Limits and scaling of a correlated exponential

Local energy

I take two nonrelativistic electrons and a fixed point nucleus of continuously variable charge Z > 0, with lengths in bohr and energies in hartree:

H = −(∇₁² + ∇₂²)/2 − Z/r₁ − Z/r₂ + 1/r₁₂.

For f = exp(−u), with u = a r₁ + b r₂ + g r₁₂ and real exponents, ∇²f/f = |∇u|² − ∇²u. In the triangle of the three particles, the angles at the electrons obey

cos θ₁ = (r₁² − r₂² + r₁₂²)/(2r₁r₁₂),
cos θ₂ = (r₂² − r₁² + r₁₂²)/(2r₂r₁₂).

Then |∇₁u|² = a² + g² + 2ag cos θ₁ and ∇₁²u = 2a/r₁ + 2g/r₁₂, and likewise for electron 2. The local energy is

Hf/f = −(a² + b²)/2 − g² + (a − Z)/r₁ + (b − Z)/r₂ + (1 + 2g)/r₁₂ − ag cos θ₁ − bg cos θ₂. (1)

Each pole can be approached separately, so (1) is bounded precisely when the cusp conditions a = b = Z, g = −1/2 hold. In that case

Hf/f = −Z² − 1/4 + ZC/2, where C = cos θ₁ + cos θ₂.

Since θ₁ + θ₂ ≤ π, C runs from 0 (electrons collinear on one side of the nucleus) to 2 (nucleus between them). The local energy therefore spans −Z² − 1/4 to −(Z − 1/2)².

Dimensions and matrix elements

The exponents are inverse lengths. Measuring distances in units of 1/Z leaves H/Z² with one parameter, the repulsion strength 1/Z, and f with three: a/Z, b/Z and g/Z.

The volume element is 8π² r₁r₂r₁₂ dr₁dr₂dr₁₂. The perimetric coordinates (r₁ + r₂ − r₁₂)/2 and its two permutations range independently from 0 to ∞, with Jacobian 2, so

∫ exp(−Ar₁ − Br₂ − Gr₁₂)/(r₁r₂r₁₂) d³r₁d³r₂ = 16π²/[(A + B)(B + G)(G + A)], (2)

provided the three sums are positive. Thus f is normalizable when a + b, a + g and b + g are positive. Multiplying (1) by r₁r₂r₁₂ gives a polynomial, whose powers I generate by differentiating (2). Every overlap and Hamiltonian element between such exponentials, randomly chosen ones included, is therefore π² times a rational function of the exponents.

For a = b and x = g/a > −1, averaging with weight f² gives

c = ⟨C⟩ = 2(5 + x)/(8 + 5x + x²),
⟨1/r₁ + 1/r₂⟩ = 2a + gc,
⟨1/r₁₂⟩ = g + ac/2.

The mean of (1) is then

E = a² − 2Za + g² + g + c[(a − Z)g + a/2]. (3)

Overall scale

At fixed x, I write E = ta² − wa, with t = 1 + x² + xc and w = Z(2 + xc) − x − c/2. For w > 0, attraction dominates at small a and kinetic energy at large a. They cross at a = w/t, and the minimum −w²/(4t) lies at half that value.

Correlation exponent

I expand (3) at fixed a in three regimes.

Near the normalizability edge, k = a + g ≪ a, I have c = 2 − k/a + O(k²), so

E = (a − 3Z + 1/2)k + O(k²).

For |x| ≪ 1, c = 5/4 − 17x/32 + O(x²), so

E = a² − 2Za + 5a/8 + [47/64 + 5(a − Z)/4]g + O(g²).

At the uncorrelated optimum a = Z − 5/16 > 0 the slope is 11/32, so a small negative g lowers the energy.

For x ≫ 1, c = 2/x − 16/x³ + O(x⁻⁴), so

E = g² + g + 3a² − 4Za + a²/g + O(g⁻²).

The leading forms of c in the last two regimes cross at x = 8/5.

Unequal exponents

For the unsymmetrized product with a = Z and g = 0, (1) and (2) give

E = −Z²/2 + b²/2 − Zb + Zb(Z² + 3Zb + b²)/(Z + b)³.

For b ≫ Z the last term tends to Z − 2Z³/b². For b ≪ Z,

E = −Z²/2 − (Z − 1)b + b²/2 − 2b³/Z² + O(b⁴).

For Z slightly above 1, the linear and quadratic terms cancel at b = 2(Z − 1). At Z = 1 the linear term vanishes, and E approaches the one-electron threshold −Z²/2 from above.

Nuclear charge

On the cusp conditions, x = −1/(2Z), normalizability requires Z > 1/2, and (3) becomes

E_c = −Z² − 1/4 + 2Z²(10Z − 1)/(32Z² − 10Z + 1).

For small κ = Z − 1/2, E_c = −κ/2 − 3κ²/4 + O(κ³). These two terms are equal at κ = 2/3.

For large Z, I put a = Z + δ in (3) and hold δ and g fixed:

E = −Z² + 5Z/8 + Q + O(1/Z),
Q = δ² + g² + 5δg/4 + 5δ/8 + 47g/64.

The cusp values give Q = −15/128, whereas the minimum is Q = −0.1461, at δ = −0.136 and g = −0.282. Within this family, a bounded local energy thus costs 0.0289 hartree as Z → ∞.

E_c lies below threshold when

64κ⁴ + 28κ³ − 12κ² − 11κ − 2 > 0.

By Descartes' rule this polynomial has one positive root, which places the crossover at Z = 1.074.

The comparison of E_c with the threshold −Z²/2 is plotted as their difference against Z, with a = b = Z and g = −1/2, together with the truncated small-κ and large-Z expansions. The full result starts 1/8 hartree above threshold as Z → 1/2 and falls through it at Z = 1.074. It lies between the two expansions, leaving the small-κ curve and approaching the large-Z curve from above as Z grows.

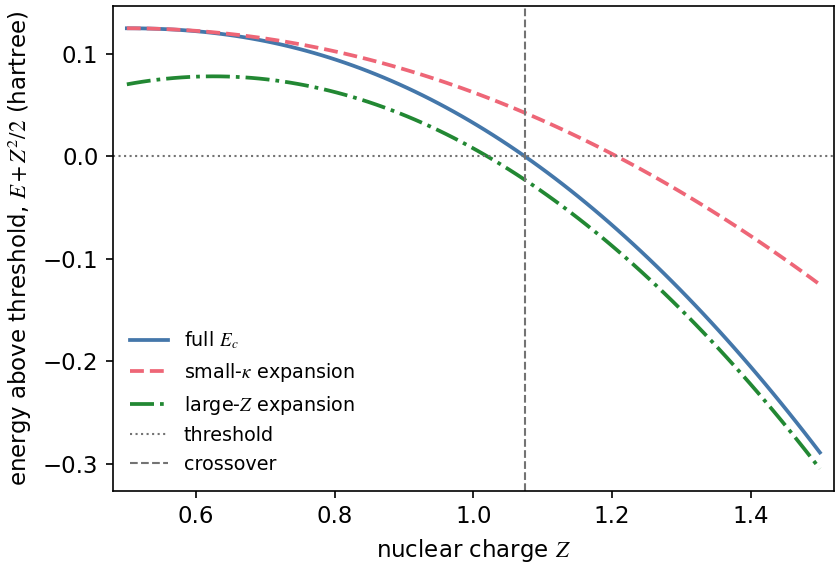

Numbers for H⁻

With Z = a = b = 1 and g = −1/2, the local energy spans −5/4 to −1/4 hartree, and its mean is E_c = −0.4674 hartree. The truncated small-κ and large-Z expansions give −0.4375 and −0.4922 hartree, the first too high and the second too low. Since Z = 1 lies below the crossover, E_c is above threshold, by 0.887 eV.

Releasing the cusps and minimizing −w²/(4t) over x, I find a = 0.853, g = −0.226 and E = −0.5079 hartree. This is 0.215 eV below threshold, so the variational principle proves that H⁻ is bound. The poles of (1) return, however: each nuclear pole exceeds |E| in magnitude within 0.290 bohr of the nucleus, and the electron–electron pole does so for r₁₂ below 1.08 bohr.